# Indexing a powder pattern zone by zone: the Ito–de Wolff–Visser relations

A powder pattern gives me the lengths of reciprocal-lattice vectors without their directions. In these notes I recover the angles between the vectors from their lengths, first in a plane and then in space, and apply the steps to a C-centred model of tenorite, CuO.

My premises are a single phase with a three-dimensional lattice, randomly oriented grains, and elastic single scattering at one wavelength $\lambda$. I define reciprocal bases without a factor $2\pi$, so that $\mathbf a_i\cdot\mathbf g_j=\delta_{ij}$. A *row* is the set of reciprocal-lattice points on a line through the origin. A *zone* is the two-dimensional lattice of such points in a plane through the origin.

## Problem 1. The unknowns

Express the position of a powder line through a primitive reciprocal basis $\mathbf g_1,\mathbf g_2,\mathbf g_3$, and count the constants to be found.

**Solution.** The incident and scattered wave vectors have length $1/\lambda$ and enclose the angle $2\theta$. By the Laue condition their difference is a reciprocal-lattice vector $\mathbf g$. I therefore attach to each line the number

$$Q=|\mathbf g|^2=\frac{2-2\cos2\theta}{\lambda^2}=\frac{4\sin^2\theta}{\lambda^2}.$$

Squaring $\mathbf g=m\mathbf g_1+n\mathbf g_2+p\mathbf g_3$, with integers $m,n,p$, gives

$$Q(m,n,p)=m^2Q_1+n^2Q_2+p^2Q_3+mnR_{12}+mpR_{13}+npR_{23},\tag{1}$$

where $Q_i=|\mathbf g_i|^2$ and $R_{ij}=2\,\mathbf g_i\cdot\mathbf g_j$. The six constants make up the reciprocal metric

$$G=\begin{pmatrix}Q_1&R_{12}/2&R_{13}/2\\R_{12}/2&Q_2&R_{23}/2\\R_{13}/2&R_{23}/2&Q_3\end{pmatrix}.$$

If two bases have the same $G$, the linear map from one to the other preserves all scalar products and is a rotation or a rotation combined with a reflection. The six constants thus fix the lattice up to its orientation. Equation (1) is linear in them, but the indices of each line are unknown as well.

## Problem 2. The relations within a zone

Let $\mathbf g_1$ and $\mathbf g_2$ be non-parallel reciprocal-lattice vectors. Find a relation among the lines of the net $m\mathbf g_1+n\mathbf g_2$ that does not contain the angle $\phi^*$ between the two vectors, and then find that angle.

**Solution.** The net lies in a zone, and it is the whole zone when the two vectors are a basis of it. With $R=2\,\mathbf g_1\cdot\mathbf g_2$, squaring gives

$$Q(m,n)=m^2Q_1+n^2Q_2+mnR.\tag{2}$$

Reversing $n$ reverses the last term and leaves the other two unchanged. Adding and subtracting, I obtain

$$Q(m,n)+Q(m,-n)=2\left(m^2Q_1+n^2Q_2\right),\tag{3}$$

$$Q(m,n)-Q(m,-n)=2mnR.\tag{4}$$

The lines of the net with $mn\neq0$ come in pairs. By (3), the centre of each pair is known as soon as I have the two base lines $Q_1$ and $Q_2$. By (4), the splitting of every pair is set by the single number $R$, and the pairs merge when the base vectors are perpendicular.

The definition of the scalar product gives the angle,

$$\cos\phi^*=\frac{R}{2\sqrt{Q_1Q_2}}.\tag{5}$$

Since the vectors are not parallel, an admissible $R$ satisfies $|R|<2\sqrt{Q_1Q_2}$.

## Problem 3. Finding the cross term without indices

I have a list of readings $q_j$, each within $\varepsilon$ of its true $Q$, and I choose two of them as $Q_1$ and $Q_2$. Construct a search for $R$ and give its tolerance.

**Solution.** Replacing $\mathbf g_2$ by $-\mathbf g_2$ reverses $R$ and leaves the net unchanged. The list therefore cannot determine the sign of $R$, and I search for $|R|$.

For each reading $q$ and each trial pair of positive integers $m,n$, I form the candidate

$$r_{mn}(q)=\frac{\left|q-m^2Q_1-n^2Q_2\right|}{mn}.\tag{6}$$

If $q$ is the line $Q(m,n)$ or $Q(m,-n)$, equation (2) makes this candidate equal to $|R|$. Every line of the net whose indices are among my trials thus returns the same value, while a wrong trial returns a value that (2) does not tie to $|R|$. I discard candidates above $2\sqrt{Q_1Q_2}$ and look for a value that recurs among the rest.

The errors of $q$, $Q_1$ and $Q_2$ enter the numerator with weights $1$, $m^2$ and $n^2$. By the triangle inequality a correct trial obeys

$$\bigl|\,r_{mn}-|R|\,\bigr|\le\frac{1+m^2+n^2}{mn}\,\varepsilon.\tag{7}$$

I shall use the trials $(1,1)$ and $(2,1)$, for both of which the bound is $3\varepsilon$. Two correct candidates then differ by at most $6\varepsilon$, and a mean of correct candidates lies within $3\varepsilon$ of $|R|$. If the four lines $Q(1,\pm1)$ and $Q(2,\pm1)$ are in the list, the value $|R|$ appears four times.

## Problem 4. What a recurrence proves

(a) Bound the probability that unrelated lines imitate this fourfold recurrence. (b) Decide whether a recurrence proves that a zone exists.

**Solution.** (a) I model unrelated lines as a Poisson process of uniform density $\rho$ on the $Q$ axis. A window of width $W$ is then occupied with probability $1-e^{-\rho W}\le\rho W$.

One candidate, taken as a seed, predicts the positions of the other three lines. Agreement with the seed within $\pm6\varepsilon$ corresponds, by (6), to a window of width $12\varepsilon\,mn$ around each position. The three values of $mn$ are $1,2,2$ or $1,1,2$, so their product is at most four. For disjoint windows the occupations are independent, and the probability per seed satisfies

$$P\le4\,(12\varepsilon\rho)^3.\tag{8}$$

(b) It does not, as a counterexample shows. In a primitive cubic lattice of unit edge, the values of $Q$ are the sums of three squares, among them 1, 3, 4 and 12. With $Q_1=Q_2=1$, equation (6) gives

$$r_{11}(1)=r_{11}(3)=r_{21}(3)=r_{22}(4)=r_{22}(12)=1.$$

The value 1 appears five times. Yet two non-parallel vectors of unit length in this lattice are perpendicular and have $R=0$. The false net betrays itself by predicting $Q(2,1)=7$, which is not a sum of three squares taken from $0^2$, $1^2$ and $2^2$.

A recurring $|R|$ therefore identifies a *candidate* zone. I accept it once the lattice built from it has been checked in both directions: each reading must be predicted, and each predicted line must be present or covered by a stated absence rule.

## Problem 5. From two zones to the lattice

Two different zones share a row. Their nets are spanned by $\mathbf g_1,\mathbf g_2$ and by $\mathbf g_1,\mathbf g_3$, with the same vector $\mathbf g_1$ on the common row. What remains unknown, and what fixes it?

**Solution.** The two nets supply $Q_1,Q_2,Q_3,|R_{12}|$ and $|R_{13}|$. I choose the directions of $\mathbf g_2$ and $\mathbf g_3$ so that $R_{12}\ge0$ and $R_{13}\ge0$. Five constants are then known.

To see the remaining freedom, I put the $x$ axis along $\mathbf g_1$ and write

$$\mathbf g_2=\sqrt{Q_2}\,(\cos\phi_{12}^*,\ \sin\phi_{12}^*,\ 0),$$

$$\mathbf g_3=\sqrt{Q_3}\,(\cos\phi_{13}^*,\ \sin\phi_{13}^*\cos\psi,\ \sin\phi_{13}^*\sin\psi).$$

Here $\psi$ is the angle between the two planes, which turn about the common row without changing any line of either net. The sixth constant measures this angle:

$$R_{23}=2\sqrt{Q_2Q_3}\,\left(\cos\phi_{12}^*\cos\phi_{13}^*+\sin\phi_{12}^*\sin\phi_{13}^*\cos\psi\right).$$

A further line $q$ belonging to a point outside both zones has $np\neq0$. Given its indices, I solve (1):

$$R_{23}=\frac{q-m^2Q_1-n^2Q_2-p^2Q_3-mnR_{12}-mpR_{13}}{np}.\tag{9}$$

**Two zones with a common row, together with one indexed line outside both, thus fix all six constants.** The indices are part of the premise. When they are unknown, each trial triple gives its own $R_{23}$, which I must check against the list.

The determinant of $G$ is the squared triple product of the basis vectors:

$$\det G=Q_1Q_2Q_3+\tfrac14\left(R_{12}R_{13}R_{23}-Q_1R_{23}^2-Q_2R_{13}^2-Q_3R_{12}^2\right)=Q_1Q_2Q_3\sin^2\phi_{12}^*\sin^2\phi_{13}^*\sin^2\psi.\tag{10}$$

An admissible trial must give $\det G>0$, and its direct cell has the volume $V=(\det G)^{-1/2}$. Reversing $R_{23}$ alone changes $\det G$ by $-R_{12}R_{13}R_{23}/2$. When all three cross terms are non-zero, the two signs of $R_{23}$ therefore describe different lattices, and I must keep the sign that (9) delivers.

Finally, my three vectors are integer combinations of a primitive basis, with some matrix $T$. They generate the whole reciprocal lattice if $|\det T|=1$, because the inverse of $T$ then has integer entries. Otherwise they generate a sublattice, and $V$ is the primitive volume divided by $|\det T|$. For this reason my check has to cover readings outside the two zones too.

## Problem 6. The signature of C centring

Write the metric of a C-centred monoclinic lattice in a primitive reciprocal basis. Find relations among the six constants from which the centred cell can be recovered.

**Solution.** I take $\mathbf b$ as the unique axis, call the angle between $\mathbf a$ and $\mathbf c$ $\beta$, and reserve $h,k,l$ for indices in this conventional cell. The centring translation $(\mathbf a+\mathbf b)/2$ multiplies the scattering amplitude by $1+e^{i\pi(h+k)}$. The reciprocal lattice consists of the points with $h+k$ even.

The direct metric has the diagonal $a^2,b^2,c^2$ and the off-diagonal entry $\mathbf a\cdot\mathbf c=ac\cos\beta$. Inverting it gives

$$Q=h^2A+k^2B+l^2C+hlE,\tag{11}$$

$$A=\frac1{a^2\sin^2\beta},\quad B=\frac1{b^2},\quad C=\frac1{c^2\sin^2\beta},\quad E=-\frac{2\cos\beta}{ac\sin^2\beta}.$$

I choose $\mathbf g_1=\mathbf c^*$, $\mathbf g_2=\mathbf a^*+\mathbf b^*$ and $\mathbf g_3=2\mathbf a^*$, so that

$$(h,k,l)=(n+2p,\ n,\ m).\tag{12}$$

Every integer triple $(m,n,p)$ gives an even $h+k$. Every point with even $h+k$ is reached, through $m=l$, $n=k$ and $p=(h-k)/2$. The basis is therefore primitive. Its constants are

$$Q_1=C,\quad Q_2=A+B,\quad \frac{Q_3}{4}=A,\quad R_{12}=E,\quad R_{13}=2E,\quad \frac{R_{23}}{4}=A,$$

and they obey two relations:

$$R_{13}=2R_{12},\qquad R_{23}=Q_3.\tag{13}$$

For the converse I start from any primitive basis and define $\mathbf a^*=\mathbf g_3/2$, $\mathbf b^*=\mathbf g_2-\mathbf g_3/2$ and $\mathbf c^*=\mathbf g_1$. Then

$$\mathbf a^*\cdot\mathbf b^*=\tfrac14(R_{23}-Q_3),\qquad\mathbf b^*\cdot\mathbf c^*=\tfrac14(2R_{12}-R_{13}).$$

If (13) holds, $\mathbf b^*$ is perpendicular to the other two vectors, and (12) supplies the centring condition. The lattice then has a C-centred monoclinic cell with

$$A=\frac{Q_3}4,\quad B=Q_2+\frac{Q_3}4-\frac{R_{23}}2,\quad C=Q_1,\quad E=\frac{R_{13}}2,\tag{14}$$

$$\cos\beta=-\frac{E}{2\sqrt{AC}},\quad a=\frac1{\sqrt A\,\sin\beta},\quad b=\frac1{\sqrt B},\quad c=\frac1{\sqrt C\,\sin\beta}.\tag{15}$$

The transformation (12) has a determinant of magnitude 2, so the primitive direct volume is $V=\tfrac12abc\sin\beta$.

## Problem 7. Two zones of a tenorite model

I model a randomly oriented CuO layer on copper wiring by a C-centred monoclinic lattice with the assumed constants $a=$ 0.47 nm, $b=$ 0.34 nm, $c=$ 0.51 nm and $\beta=$ 100°. I also assume that every point with $h+k$ even gives a detectable line and that lines of different $Q$ are resolved. All results below belong to this model and are not measurements on CuO.

From here on $Q$, $R$, $r$, $q$ and $\varepsilon$ are in nm$^{-2}$. I generate all lines below $Q_{\max}=$ 43 from (11) and round them to steps of 0.01, which makes $\varepsilon=$ 0.005.

| $j$ | $q_j$ | $j$ | $q_j$ | $j$ | $q_j$ |
|---|---|---|---|---|---|
| 1 | 3.96 | 6 | 18.78 | 11 | 32.16 |
| 2 | 13.32 | 7 | 19.65 | 12 | 34.60 |
| 3 | 15.79 | 8 | 25.62 | 13 | 35.68 |
| 4 | 15.86 | 9 | 26.19 | 14 | 38.57 |
| 5 | 18.67 | 10 | 28.55 | 15 | 40.50 |

Find two zones with a common row from this list, without using the cell or its symmetry.

**Solution.** I begin with $Q_1=q_1$. Its row must contain lines at $4Q_1$ and $9Q_1$. The differences $q_4-4q_1=$ 0.02 and $q_{13}-9q_1=$ 0.04 lie within their error bounds $5\varepsilon$ and $10\varepsilon$, so I assign lines 1, 4 and 13 to this row.

For zone I, I take the lowest remaining line as $Q_2=q_2$ and evaluate (6) on the unassigned lines. For zone II, I keep $Q_1$, take the lowest line that zone I leaves over as $Q_3$, and repeat the search on the rest. A dash marks a candidate above the bound of Problem 2, and an empty cell marks a line already used.

| $j$ | I: $r_{11}$ | I: $r_{21}$ | II: $r_{11}$ | II: $r_{21}$ |
|---|---|---|---|---|
| 3 | **1.490** | 6.685 | | |
| 5 | 1.390 | 5.245 | | |
| 6 | **1.500** | 5.190 | | |
| 7 | 2.370 | 4.755 | **2.980** | 7.430 |
| 8 | 8.340 | 1.770 | **2.990** | 4.445 |
| 9 | 8.910 | **1.485** | | |
| 10 | 11.270 | 0.305 | 5.920 | **2.980** |
| 11 | – | **1.500** | | |
| 12 | – | 2.720 | 11.970 | 0.045 |
| 14 | – | 4.705 | 15.940 | 2.030 |
| 15 | – | 5.670 | – | **2.995** |

In each search the four bold entries agree within $6\varepsilon$, and no other two entries do.

The plot below shows the search for zone I up to line 11, with $Q_1=$ 3.96 and $Q_2=$ 13.32 held fixed: by (6), each trial traces a V with its tip at $m^2Q_1+n^2Q_2$, and the points are the tabulated candidates. The level $|R|=$ 1.494 cuts each V at two positions symmetric about its tip, and a reading lies at all four crossings. The candidate $r_{11}$ of line 5 also comes close to this level, but misses it by 0.10, well beyond the tolerance $6\varepsilon=$ 0.03.

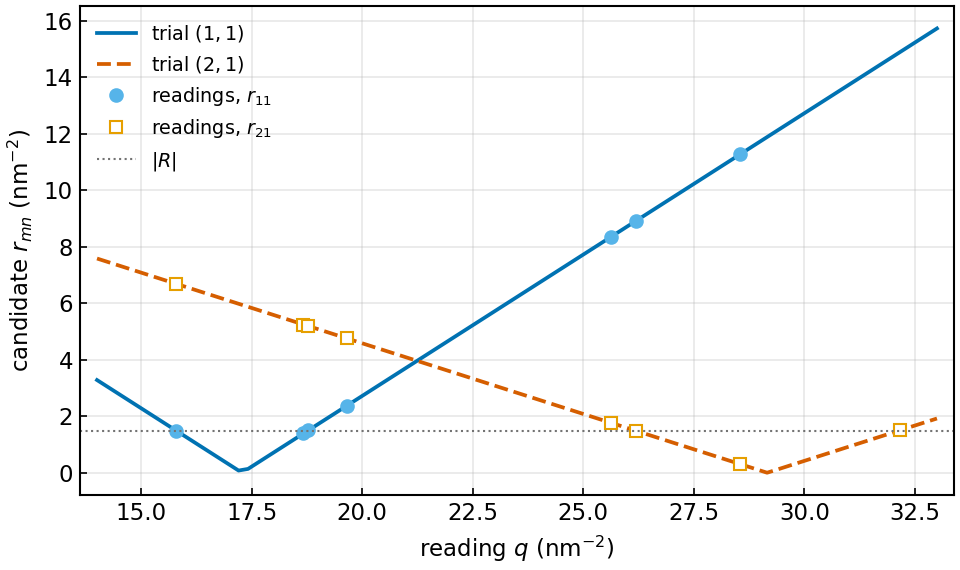

Zone I takes lines 3 and 6 as $(1,\mp1,0)$ and lines 9 and 11 as $(2,\mp1,0)$. The mean of the four candidates is $R_{12}=$ 1.494, and (5) gives $\phi_{12}^*=$ 84.1°. In the sum rule (3), $q_3+q_6=$ 34.57 stands against $2(Q_1+Q_2)=$ 34.56.

Zone II has $Q_3=q_5$. It takes lines 7 and 8 as $(1,0,\mp1)$ and lines 10 and 15 as $(2,0,\mp1)$. Here $R_{13}=$ 2.986 and $\phi_{13}^*=$ 80.0°. The sum $q_7+q_8=$ 45.27 stands against $2(Q_1+Q_3)=$ 45.26.

With the mean density $\rho=15/Q_{\max}$, the random-line model bounds the chance of such a recurrence by 3.7 × 10⁻⁵ per seed, according to (8). Lines 12 and 14 remain unassigned.

## Problem 8. Closing the lattice

Find $R_{23}$, recover the centred cell, and check it against the whole list.

**Solution.** I first try line 12 as $(0,1,1)$ or $(0,1,-1)$. In either case the sum rule puts its partner at $2(Q_2+Q_3)-q_{12}=$ 29.38, with an error of at most $5\varepsilon$. The list has no such line, so I reject both trials.

To find a better trial I look along rows of points parallel to $\mathbf g_1$. Equation (1) gives

$$Q(m,n,p)=Q(0,n,p)+m^2Q_1+m\,(nR_{12}+pR_{13}).$$

The difference $q_{14}-q_{12}-Q_1=$ 0.01 vanishes within its bound $3\varepsilon$. Lines 12 and 14 can therefore be $(0,n,p)$ and $(\pm1,n,p)$ if $nR_{12}+pR_{13}=0$. Since $2R_{12}-R_{13}=$ 0.001 vanishes within its bound $9\varepsilon$, I try $(n,p)=(2,-1)$. Equation (9) becomes

$$R_{23}=\tfrac12\,(4Q_2+Q_3-q_{12}),$$

which gives $R_{23}=$ 18.675, with an error of at most $3\varepsilon$.

The opposite sign would follow from indexing line 12 as $(0,2,1)$. It predicts the line $(-1,1,1)$ at 12.79, with an error of at most $12\varepsilon$. That line is absent too, so I keep the positive sign. Equation (10) then gives $\det G=$ 620 nm$^{-6}$, which is positive, and $V=$ 0.0402 nm$^3$.

The first relation of (13) has already appeared. The second holds as well: $R_{23}-Q_3=$ 0.005, against an error bound of $3\varepsilon$. It implies $Q(0,1,-1)=Q_2$, so the point I tried first coincides in length with $\mathbf g_2$ and lies hidden in line 2. Within the reading errors the lattice is C-centred monoclinic, and (14) and (15) give

- $a=$ 0.470 nm,
- $b=$ 0.340 nm,
- $c=$ 0.510 nm,
- $\beta=$ 100.0°.

For the check I convert the indices with (12) and evaluate (11) with the recovered constants. A bar denotes a negative index, and one point represents each line.

| $j$ | $hkl$ | $Q$ | $j$ | $hkl$ | $Q$ | $j$ | $hkl$ | $Q$ |
|---|---|---|---|---|---|---|---|---|
| 1 | $001$ | 3.96 | 6 | $111$ | 18.77 | 11 | $112$ | 32.14 |
| 2 | $110$ | 13.32 | 7 | $20\bar1$ | 19.64 | 12 | $020$ | 34.60 |
| 3 | $11\bar1$ | 15.78 | 8 | $201$ | 25.62 | 13 | $003$ | 35.64 |
| 4 | $002$ | 15.84 | 9 | $11\bar2$ | 26.17 | 14 | $021$ | 38.56 |
| 5 | $200$ | 18.67 | 10 | $20\bar2$ | 28.54 | 15 | $202$ | 40.48 |

With my value of $R_{23}$, equation (14) reduces to $B=q_{12}/4$. The errors of $A,B,C,E$ are thus at most $\varepsilon/4$, $\varepsilon/4$, $\varepsilon$ and $3\varepsilon/2$. A correctly indexed reading can then differ from its calculated value by at most

$$\varepsilon\left[1+\tfrac14(h^2+k^2)+l^2+\tfrac32|hl|\right],$$

and all fifteen readings meet this bound.

It remains to show that the cell predicts no further line. Since $h=\mathbf g\cdot\mathbf a$, a point below the cutoff has $|h|\le a\sqrt{Q_{\max}}$, and likewise for $k$ and $l$. This confines the search to $|h|\le3$, $|k|\le2$ and $|l|\le3$. In that box I count 42 non-zero points with $h+k$ even and $Q<Q_{\max}$.

By (11), $Q$ is unchanged when I reverse $k$, or $h$ and $l$ together. Lines 2, 3, 6, 9, 11 and 14 therefore hold four points each, and the other nine lines hold two each. These add up to 42, so no point is left over. The zones $hhl$ and $h0l$, joined along the row $00l$ and closed by the line $020$, give all six metric constants and return the C-centred cell of the tenorite model.